# Singlet order of H₂ in C₆₀: limits and scaling

## What the symmetry removes

I take two protons with equal Larmor frequency $\omega_0$ and write spin Hamiltonians in angular-frequency units. With $P_S$ the singlet projector, $Q=\mathbf I_1\cdot\mathbf I_2=\tfrac14-P_S$. Singlet order is thus the departure of the singlet population $p_S$ from equilibrium, and I call its decay time $T_S$.

For separation $r$, unit bond vector $\mathbf n$ and gyromagnetic ratio $\gamma$,

$$H_{dd}=-b\,[3(\mathbf I_1\cdot\mathbf n)(\mathbf I_2\cdot\mathbf n)-Q],\qquad b=\frac{\mu_0\gamma^2\hbar}{4\pi r^3}.$$

This operator is symmetric under spin exchange, so the singlet, as the single antisymmetric state, is an eigenstate. Since $\langle S|I_{1\alpha}I_{2\beta}|S\rangle=-\delta_{\alpha\beta}/4$, its eigenvalue is zero. Hence $[H_{dd},Q]=0$ for every $r$ and $\mathbf n$. In the interaction-picture relaxation superoperator

$$\Gamma X=\int_0^\infty\overline{[H(t),[H(t-s),X]]}\,ds$$

the inner commutator vanishes for $H=H_{dd}$ and $X=Q$. So $\Gamma_{dd}Q=0$ for any motion.

## Dimensional analysis

To make $Q$ decay I add $H_{rf}=\mathbf w_1\cdot\mathbf I_1+\mathbf w_2\cdot\mathbf I_2$, with zero-mean isotropic random fields independent of the dipolar fluctuations:

$$\overline{w_{i\alpha}(t)\,w_{k\beta}(0)}=\delta_{\alpha\beta}\,C_{ik}\,w^2e^{-|t|/\tau},\qquad C_{11}=C_{22}=1,\quad C_{12}=c.$$

My spectral density is $j(\omega)=\tau/(1+\omega^2\tau^2)$. The molecule also has rotational levels $E_J=BJ(J+1)$, with $B=\hbar^2/(m_pr^2)$ and lowest transition frequency $\Omega=2B/\hbar$. At temperature $T$, the five scales $w$, $1/\tau$, $\omega_0$, $\Omega$ and $k_BT/\hbar$ give four ratios:

$$\epsilon=w\tau,\qquad x=\omega_0\tau,\qquad y=\Omega\tau,\qquad \theta=\frac{B}{k_BT}.$$

I assume $\epsilon\ll1$, $\hbar\omega_0\ll k_BT$, and spin relaxation rates small compared with $\omega_0$. I also assume that exchange-symmetric interactions, $H_{dd}$ among them, equilibrate the states within the singlet and triplet manifolds much faster than $1/T_S$. Their strengths then drop out, and second-order perturbation theory has the form

$$\frac1{T_S}=\frac{f(c,x,y,\theta)}{T_0},\qquad \frac1{T_0}=2w^2\tau.$$

## Two spins without a rotational gap

I first omit the rotor and let $x\to0$. Then

$$\Gamma X=w^2\tau\sum_{\alpha,i,k}C_{ik}[I_{i\alpha},[I_{k\alpha},X]].$$

For $X=I_{1z}+I_{2z}$ the cross terms vanish and $1/T_1^{rf}=1/T_0$. Since $Q$ is a vector in each spin, each term with $i=k$ gives $2Q$ after summing over $\alpha$. Since $[I_{1\alpha}+I_{2\alpha},Q]=0$, each cross term gives $-2cQ$. Therefore

$$\boxed{\frac1{T_S}=\frac{2(1-c)}{T_1^{rf}}}$$

in extreme narrowing. Uncorrelated fields give $T_S=T_1^{rf}/2$, the times are equal at $c=\tfrac12$, and $T_S$ diverges as $c\to1$.

For finite $x$ I use transition rates. The exchange-odd part of $H_{rf}$ is $\tfrac12\mathbf d\cdot(\mathbf I_1-\mathbf I_2)$, where $\mathbf d=\mathbf w_1-\mathbf w_2$ has variance $2(1-c)w^2$ per component. Each component of $\mathbf I_1-\mathbf I_2$ takes the singlet to a normalized triplet state, so the golden-rule rate per spin channel is

$$k(\omega)=(1-c)\,w^2j(\omega).$$

With $K=k(0)+2k(\omega_0)$ and equal triplet populations, $\dot p_S=-Kp_S+K(1-p_S)/3$, so $1/T_S=K+K/3$. The transverse fields give $1/T_1^{rf}=2w^2j(\omega_0)$. Thus

$$T_S=\frac{T_0}{2(1-c)}\,\frac{3(1+x^2)}{3+x^2},\qquad \frac{T_S}{T_1^{rf}}=\frac{3}{2(1-c)(3+x^2)}.$$

The field-dependent factor in $T_S$ is $1+\tfrac23x^2+\dots$ at small $x$ and $3-6/x^2+\dots$ at large $x$. It passes its midpoint at $x=\sqrt3$ and saturates because the channel at zero frequency stays open. Meanwhile $T_1^{rf}$ keeps growing, so the singlet outlives it when $c>\tfrac12$ and

$$x^2<\frac{3(2c-1)}{2(1-c)}.$$

## Restoring the rotor

For protons in a symmetric electronic and vibrational state, the Pauli principle ties the singlet to even $J$ (para) and the triplet to odd $J$ (ortho). Singlet decay must therefore exchange rotational energy.

I model the caged molecule as a free rigid rotor with a fixed centre and level widths small compared with $1/\tau$. I take $\omega_0\ll\Omega$ and drop Zeeman shifts from the transition frequencies. Cage and solvent supply a random field that varies linearly across the bond, so $\mathbf d=r(\mathbf n\cdot\nabla)\mathbf w$. I define a length $\ell$ by setting the orientation-averaged variance of each component of $(\mathbf n\cdot\nabla)\mathbf w$ equal to $w^2/\ell^2$. This gives

$$2(1-c)=r^2/\ell^2.$$

The vector $\mathbf n$ connects $J=m-1$ with $J=m$, at frequency $m\Omega$. Its squared matrix elements, summed over components and both sets of sublevels, equal $m$. I treat $j$ as the symmetrized spectrum of a thermal bath. Detailed balance then multiplies each rate by $2/(1+e^{\Delta E/k_BT})$, where $\Delta E$ is the energy gained by the molecule.

The partition sums are

$$Z_S=\sum_{J\ \mathrm{even}}(2J+1)e^{-\theta J(J+1)},\qquad Z_T=3\sum_{J\ \mathrm{odd}}(2J+1)e^{-\theta J(J+1)},$$

with $Z=Z_S+Z_T$. Counting three spin channels, the one-way equilibrium flux across transition $m$ is

$$\frac{3m\,k(m\Omega)}{Z}\,\frac{2e^{-\theta m(m-1)}}{1+e^{2\theta m}}=\frac{3m\,k(m\Omega)}{Z}\,\frac{e^{-\theta m^2}}{\cosh\theta m}.$$

Two internally equilibrated manifolds relax at the total flux times $Z/Z_S+Z/Z_T$. Hence

$$\boxed{\frac1{T_S}=\frac{2(1-c)}{T_0}\,\Phi},\qquad \Phi=\sum_{m\ge1}\frac{a_m}{1+m^2y^2},$$

$$a_m=\frac34\left(\frac1{Z_S}+\frac1{Z_T}\right)\frac{m\,e^{-\theta m^2}}{\cosh\theta m}.$$

## Limits of the rotor factor

**Correlation time.** With moments $M_p=\sum_m m^pa_m$, expanding the denominators gives

$$\Phi=M_0-M_2y^2+O(y^4),\qquad \Phi=\frac{M_{-2}}{y^2}-\frac{M_{-4}}{y^4}+O(y^{-6})$$

at small and large $y$ respectively. The leading terms cross at $y_*=\sqrt{M_{-2}/M_0}$. At fixed $w$ the rate rises as $\tau$ for fast fluctuations and falls as $1/\tau$ for slow ones, where

$$\frac1{T_S}\simeq\frac{2w^2r^2M_{-2}}{\ell^2\Omega^2\tau}.$$

**High temperature.** For $\theta\ll1$, Euler–Maclaurin summation gives $1/(2\theta)+\tfrac16+O(\theta)$ for both $Z_S$ and $Z_T/3$. It also gives $\sum me^{-\theta m^2}=1/(2\theta)-\tfrac1{12}+O(\theta)$, to which the term $-\theta^2m^2/2$ of $1/\cosh\theta m$ adds $-\tfrac14$. Thus

$$M_0=1-\theta+O(\theta^2),\qquad M_2\simeq1/\theta.$$

The gapless extreme-narrowing law is recovered when $\theta\ll1$ and $y^2\ll\theta$.

For $M_{-2}$ I need $\sum e^{-\theta m^2}/m$. Its Mellin transform is the gamma function of $s$ times $\zeta(2s+1)$. The double pole at $s=0$ contributes $\tfrac12[\ln(1/\theta)+\gamma_E]$, with $\gamma_E$ Euler's constant, so

$$M_{-2}\simeq\theta\,[\ln(1/\theta)+\gamma_E].$$

**Low temperature.** For $u=e^{-2\theta}\ll1$ I keep $J=0$ and $1$, so that $Z_S=1$ and $Z_T=9u$. Higher levels enter $\Phi$ at order $u^2$, and

$$\Phi=\frac{1+8u+O(u^2)}{6(1+y^2)}.$$

At fixed $w$ and $\tau$ the rate levels off at that of downward ortho-to-para transitions. I place the thermal crossover at $\theta=\ln3$, where these two levels are equally populated.

## Numbers for the caged molecule

I take 300 K and a static field of 10 T. The assumed model parameters are $r$ = 0.075 nm, a nuclear factor $g$ = 5.6 in $\gamma=g\mu_N/\hbar$, a random field $w/\gamma$ = 1 mT, $\ell$ = 0.5 nm and $\tau$ = 10 ps. All results below belong to this model.

The ratios are $\epsilon$ = 2.68 × 10⁻⁶, $x$ = 0.0268, $y$ = 224 and $\theta$ = 0.285, with $1-c$ = 0.0112 and $\omega_0/\Omega$ = 1.20 × 10⁻⁴. The dipolar constant is 6.7 times $w$, yet it is absent from $T_S$.

The sums give $M_0$ = 0.757 and $M_{-2}$ = 0.455, against high-temperature estimates of 0.715 and 0.523. The thermal crossover lies at 78 K. The correlation-time crossover is $y_*$ = 0.776, or $\tau$ = 0.0346 ps.

Varying the assumed $\tau$ at fixed $w$ gives:

| $\tau$ (ps) | $y$ | $T_0$ (s) | Gapless, $x\to0$: $T_0\ell^2/r^2$ (s) | Rotor: $T_S$ (s) |
|---|---|---|---|---|
| 0.01 | 0.224 | 695 | 3.09 × 10⁴ | 4.69 × 10⁴ |
| 1 | 22.4 | 6.95 | 309 | 3.42 × 10⁵ |
| 10 | 224 | 0.695 | 30.9 | 3.41 × 10⁶ |
| 100 | 2240 | 0.0695 | 3.09 | 3.41 × 10⁷ |

At 10 ps the model is in extreme narrowing for the Larmor frequency but far on the slow side for rotation. The relative correction to the large-$y$ law is $M_{-4}/(M_{-2}y^2)$ = 1.7 × 10⁻⁵. The ratio $T_S/T_0$ = 4.91 × 10⁶ is the product of two factors: $\ell^2/r^2$ = 44.4 from the similarity of the fields at the two protons, and $1/\Phi$ = 1.10 × 10⁵ from the rotational gap.

The singlet decay time $T_S$ is plotted against $\tau$ at 300 K, with $w/\gamma$ = 1 mT, $r$ = 0.075 nm and $\ell$ = 0.5 nm held fixed. For fast fluctuations the rotor result falls as $1/\tau$, a factor $1/M_0$ = 1.32 above the gapless law for $x\to0$. It passes through a minimum near the crossover $y=y_*$, at $\tau$ = 0.0346 ps, and then rises in proportion to $\tau$ along the large-$y$ law, while the gapless time keeps falling.

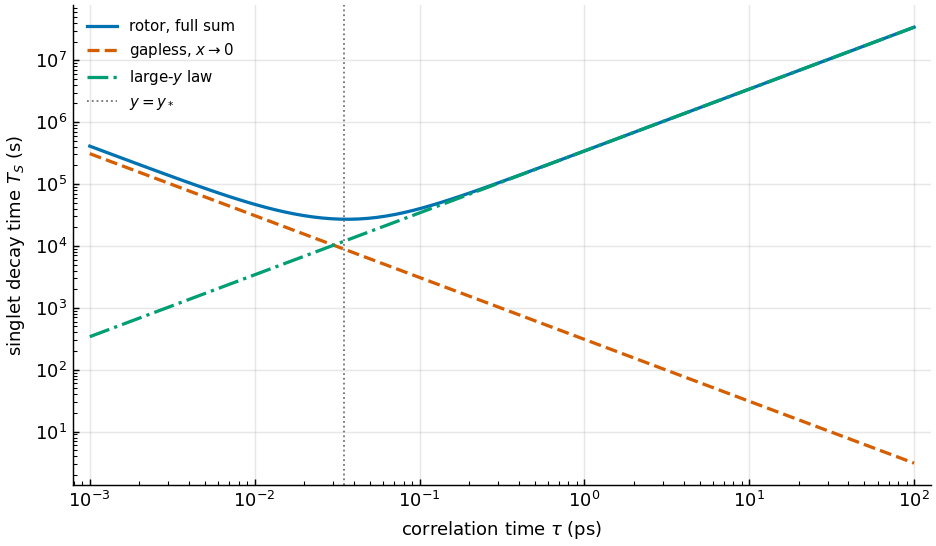

